Geodesic triangles in ray space: a false solid angle and the Bargmann invariant

A ray is a normalized state taken up to a phase. A path ψ(s) has the Fubini–Study length ∫√(⟨ψ′|ψ′⟩ − |⟨ψ|ψ′⟩|²) ds, the prime denoting d/ds. Its phases can be chosen so that ⟨ψ|ψ′⟩ = 0 (parallel transport). A closed path of rays then returns the state multiplied by e^(iγ), which defines the geometric phase, −π < γ ≤ π. For distinct, non-orthogonal rays write cⱼₖ = |⟨ψⱼ|ψₖ⟩| = cos θⱼₖ, with 0 < θⱼₖ < π/2.

Model one motional mode of a trapped Be⁺ ion, of mass m = 9.012 amu, as a harmonic oscillator with an assumed frequency ω/2π = 1 MHz. Then x₀ = √(ħ/(2ωm)) = 23.7 nm. The coherent states |α⟩ = exp(−|α|²/2) Σₙ αⁿ|n⟩/√(n!), with α = ⟨x⟩/(2x₀) + ix₀⟨p⟩/ħ, have the overlaps

⟨α|β⟩ = exp(−|α − β|²/2 + i Im(α*β)).  (1)

Take α₁ = 0, α₂ = d and α₃ = d e^(iπ/3), where a displacement X = 50 nm gives d = X/(2x₀) = 1.06. We seek γ for the circuit 1 → 2 → 3 → 1 along shortest paths in ray space.

A wrong attempt

Step 1. The rays of a two-level system form the Bloch sphere of unit vectors ⟨σ⟩. Two rays are separated there by the angle 2θⱼₖ, and a triangle of solid angle Ω, traversed counterclockwise as seen from outside, has γ = −Ω/2.

Step 2 (wrong). Place the three coherent states on a Bloch sphere, with sides 2θⱼₖ and the counterclockwise sense they have in the α plane, and set γ = −Ω/2.

Step 3. Euler's formula for the spherical excess, with cos 2θⱼₖ = 2cⱼₖ² − 1, gives

cos(Ω/2) = (c₁₂² + c₂₃² + c₃₁² − 1)/(2c₁₂c₂₃c₃₁).  (2)

By (1), each cⱼₖ equals exp(−d²/2), so

cos(Ω/2) = [3 exp(d²/2) − exp(3d²/2)]/2,  (3)

and the wrong answer is γ = −1.61 rad.

The symptom

Move the third state to the midpoint, α₃ = d/2. All three wave functions are now real, positive Gaussians, and the shortest arcs, derived below, are superpositions of them with positive coefficients. The transported state stays real and positive, so γ = 0. Yet (2) gives Ω/2 = 0.242 rad.

The equilateral case fails too. The right side of (3) decreases with d and passes −1 at d² = ln 4, or X = 55.8 nm. Beyond this displacement no spherical triangle exists, although the overlaps are nonzero and γ is well defined.

The faulty line

Step 2 assumes that the three states share a two-dimensional subspace. Each pair spans one, but the three sides can lie on three different Bloch spheres. For distinct coherent states they do: the components along n = 0, 1, 2 form, apart from nonzero factors, a Vandermonde determinant, so the states are linearly independent.

The mended derivation

Let a and b represent two rays, with the phase of b chosen so that ⟨a|b⟩ = cos θ > 0. Along any parallel-transported path from a to the ray of b, put |⟨a|ψ⟩| = cos u. Since ψ′ is orthogonal to ψ, it overlaps a through the part of a orthogonal to ψ, whose norm is sin u. The Cauchy–Schwarz inequality gives

|u′| sin u ≤ |⟨a|ψ′⟩| ≤ ‖ψ′‖ sin u.

As u runs from 0 to θ, the length ∫‖ψ′‖ ds is at least θ. The in-phase arc

ψ(s) = [sin(θ − s) a + sin(s) b]/sin θ,  0 ≤ s ≤ θ,  (4)

satisfies ⟨ψ|ψ⟩ = 1, ⟨ψ|ψ′⟩ = 0 and ‖ψ′‖ = 1. It attains the bound and is therefore the shortest geodesic, in any dimension.

Transport along (4) delivers a state whose overlap with the starting state is positive. It thus carries ψ₁ into exp(−i arg⟨ψ₁|ψ₂⟩) ψ₂, and each further side supplies a similar factor. For a geodesic polygon with non-orthogonal neighbours,

γ = −arg Δ (mod 2π),  Δ = ⟨ψ₁|ψ₂⟩⟨ψ₂|ψ₃⟩…⟨ψ_N|ψ₁⟩.  (5)

The Bargmann invariant Δ is independent of the phases of the vertices, since each occurs once as a bra and once as a ket.

For three coherent states, (1) and (5) give

γ = −Im(α₁*α₂ + α₂*α₃ + α₃*α₁) = −2𝒜 (mod 2π),  (6)

where 𝒜 is the area of the straight-sided triangle in the α plane, positive for counterclockwise order. This vanishes for collinear points and is defined for every d, which removes both symptoms.

The size of the error

The Gram matrix Gⱼₖ = ⟨ψⱼ|ψₖ⟩ of three states has det G = 1 − c₁₂² − c₂₃² − c₃₁² + 2c₁₂c₂₃c₃₁ cos γ. Wherever (2) defines an angle Ω/2 between 0 and π, it follows that

cos γ − cos(Ω/2) = det G/(2c₁₂c₂₃c₃₁).  (7)

A Gram determinant is non-negative and vanishes if and only if the states are linearly dependent. Hence |γ| = Ω/2 for a triangle within a two-dimensional subspace, and |γ| < Ω/2 otherwise.

For the equilateral triangle of the model ion, det G = 0.230, and (6) gives the correct phase

γ = −(√3/2)d² = −0.965 rad.

The attempt's −1.61 rad overstates the magnitude by 0.648 rad, or 67 percent. Expanding (3) for small d gives Ω/2 = (√3/2)d²(1 + d²/3 + …). The relative error therefore tends to zero as d²/3, and a check at leading order in the displacement would miss the slip.

The displacement $X$ is varied in the figure, which compares the attempt's Ω/2 with the correct |γ| for the equilateral triangle at fixed x₀ = 23.7 nm. The curves agree at small X and then separate, differing by 0.648 rad at the model's X = 50 nm. At X = 55.8 nm, beyond which no spherical triangle exists, Ω/2 reaches π while |γ| is only 1.20 rad.

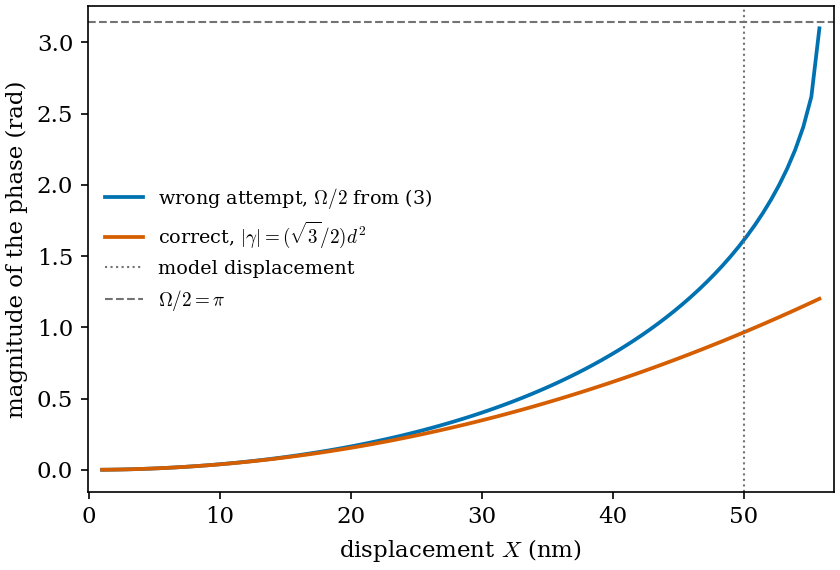

